Pore size and the ion range in a porous implanted layer

1. The result and its premises

A flat germanium target is implanted with Bi ions, and a surface layer of original thickness t₀ becomes porous. The porosity P is the fraction of the layer's volume taken by empty pores. Assume that no atoms are lost, that the Bi adds no volume, that the solid between the pores keeps its density, and that the layer cannot expand sideways. The solid volume per unit area is then conserved, so the new thickness t obeys (1 − P)t = t₀. Hence

t = t₀/(1 − P),   h = t − t₀ = t₀P/(1 − P),   (1)

where the step height h is the height of the layer's top plane above the unimplanted surface.

Now send in further Bi ions, too few to alter the layer. Assume that each follows a straight track along the surface normal, loses no energy in pores, and stops after crossing a length s of solid. The length s is independent of the arrangement of the pores. Its mean R₀ and standard deviation σ₀ are the range and straggling of the dense target. Depth x is measured down from the top plane, and the porous layer is treated as a half-space for the ions until section 6.

Let m(x) be the length of solid that a track has crossed on reaching depth x. The ion stops at the depth Z where m(Z) = s. Putting m(x) = (1 − P)x gives Z = s/(1 − P), with mean and standard deviation

R₁ = R₀/(1 − P),   σ₁ = σ₀/(1 − P).   (2)

Predict: which step used the assumption that the layer is finely porous?

2. Where fineness enters

Equation (1) counts volume and contains no pore size. The assumption entered with m(x) = (1 − P)x. Uniform porosity means that each plane at fixed depth has pore fraction P, which gives ⟨m(x)⟩ = (1 − P)x, where ⟨ ⟩ denotes an average over tracks. Equation (2) imposes this average on every single track. With pores of finite size, we must solve m(Z) = s track by track and average afterwards.

To do so, take a model in which solid segments and pore segments alternate along a track. Their lengths, called chords, are independent and exponentially distributed, with mean a in the solid and mean b in the pores. An exponential distribution has no memory: from any point inside a segment, the remaining length has the same distribution as a whole chord.

In a step dx, a track in the solid enters a pore with probability dx/a, and a track in a pore leaves it with probability dx/b. The probability p(x) of being in a pore therefore obeys

dp/dx = (1 − p)/a − p/b,

with the solution

p(x) = P + [p(0) − P] exp(−x/ξ),   (3)

P = b/(a + b),   ξ = ab/(a + b) = (1 − P)b.

Uniform porosity requires p(0) = P, so a fraction P of the ions enters through an open pore. The fine limit is b → 0 at fixed P.

Predict: some tracks meet more solid than average and some meet less. Do the two kinds cancel in the mean range?

3. The first correction

Split the stopping depth into the solid crossed, the entrance pore, and the N pores met after the ion first touches solid:

Z = s + B₀ + B₁ + … + B_N.   (4)

The entrance length B₀ is zero with probability 1 − P and exponential with mean b with probability P. Thus ⟨B₀⟩ = Pb.

To count the other pores, imagine the solid segments joined end to end. The pores become points separated by independent exponential gaps of mean a. The number of such points in a length s has a Poisson distribution with mean s/a, and each contributes b on average. At fixed s,

⟨Z⟩ = s + Pb + (s/a)b.

Since 1 + b/a = 1/(1 − P), averaging over s gives the mean range

R = R₀/(1 − P) + Pb.   (5)

The two kinds of track do not cancel. The interior pores reproduce the factor 1/(1 − P), and the entrance pores add a positive length Pb that is independent of R₀. Within this model, equation (5) has no higher powers of b. The relative correction is

δ = (R − R₁)/R₁ = P(1 − P)b/R₀.   (6)

For the mean range, "finely porous" therefore means P(1 − P)b ≪ R₀. Since P(1 − P) ≤ 1/4, a mean pore chord small against the dense range R₀ is sufficient for this at any porosity.

Predict: do the interior pores also leave the straggling at its value in equation (2)?

4. The spread of stopping depths

An exponential chord has mean square 2b². The entrance pore therefore has variance 2Pb² − P²b² = P(2 − P)b².

A sum of a Poisson number of independent, identically distributed terms has a variance equal to the mean number times the mean square of one term. The interior pores thus contribute (s/a)2b² = 2sbP/(1 − P).

By the law of total variance, we average these contributions over s and add the variance of the conditional mean s/(1 − P) + Pb:

σ² = σ₀²/(1 − P)² + 2R₀bP/(1 − P) + P(2 − P)b².   (7)

The middle term comes from the interior pores. They widen the profile at first order in b, although they add no correction to its mean.

Predict: if the surface is closed, so that every track starts in solid, does the length Pb disappear from the problem?

5. A closed surface

With p(0) = 0 there is no entrance pore, and the mean range below the top plane is R₀/(1 − P). However, equation (3) now gives p(x) = P[1 − exp(−x/ξ)], so the porosity is no longer uniform. Conservation of solid for a layer of thickness t′ requires the integral of 1 − p(x) from 0 to t′ to equal t₀:

t₀ = (1 − P)t′ + Pξ[1 − exp(−t′/ξ)].

For t′ ≫ ξ the exponential drops out. Using ξ = (1 − P)b, we obtain the step height

h′ = t′ − t₀ = h − Pb.   (8)

The length Pb has moved from the range into the step height. The mean resting position, measured upward from the unimplanted surface, is h − R₁ − Pb for both the open and the closed surface.

6. Size of the correction for Bi in germanium

Represent the implanted germanium by these assumed parameters: t₀ = 200 nm, P = 0.6, mean pore chord b = 15 nm, and, for the further Bi ions, R₀ = 30 nm and σ₀ = 10 nm. The results below belong to this model. Its mean solid chord is a = 10 nm, and ξ = 6 nm.

Equation (1) gives t = 500 nm and h = 300 nm. Equation (2) gives R₁ = 75 nm and σ₁ = 25 nm.

Predict: which changes by the larger fraction when the pore size is kept, the mean range or the straggling?

For the uniform layer, equation (5) adds Pb = 9 nm, so R = 84 nm, an increase of 12 %. Equation (7) gives σ = 46.5 nm, an increase of 86 %. The straggling changes by the larger fraction. By equation (6), keeping the correction to the mean below 2 % would require b < 2.5 nm. With a closed surface, equation (8) gives a step of 291 nm, lower than h by 3.0 %.

Equations (5) and (7) correct the fine-pore values R₁ and σ₁ of the uniform layer, and the figure shows both relative increases against the mean pore chord b, with P = 0.6, R₀ = 30 nm and σ₀ = 10 nm held fixed. Both vanish in proportion to b in the fine limit, but the straggling changes by the larger fraction throughout. The mean range stays within 2 % of R₁ up to b = 2.5 nm, whereas the straggling leaves the same tolerance already at b = 0.28 nm.

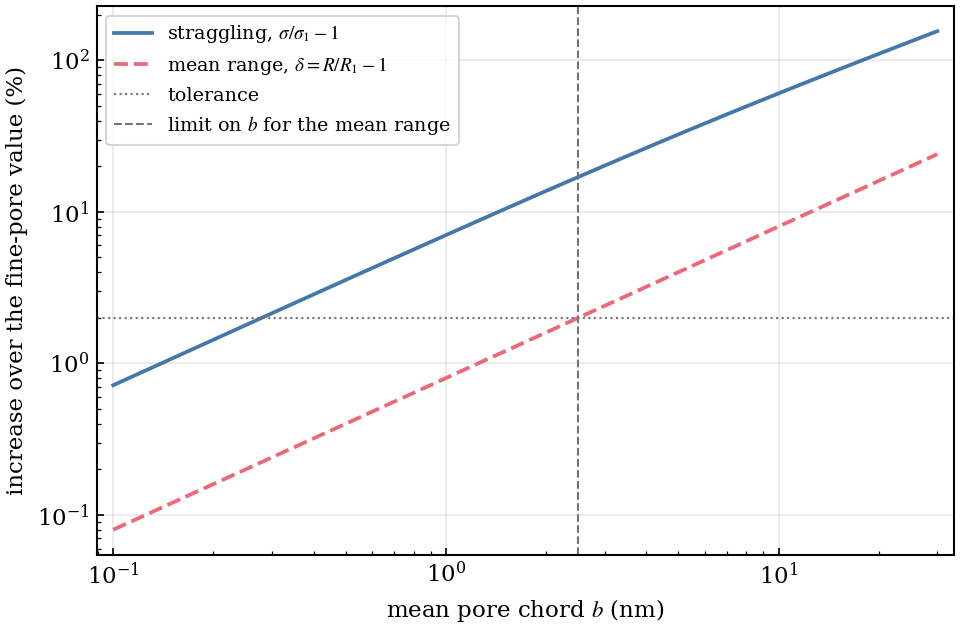

Finally, restore the finite thickness of the uniform layer by placing dense substrate below x = t. An ion with Z ≤ t is unaffected. An ion that would have reached Z > t now stops between t and Z. With y = Z − t, the mean range therefore falls by at most the average of (|y| + y)/2.

Put D = t − R, so that ⟨y⟩ = −D and ⟨|y|⟩ ≤ √⟨y²⟩ = √(σ² + D²). The reduction is then at most

ε = [√(σ² + D²) − D]/2 = 1.3 nm.

In the finite model layer, the mean Bi range thus exceeds the fine-pore value R₀/(1 − P) by between 7.7 nm and 9.0 nm.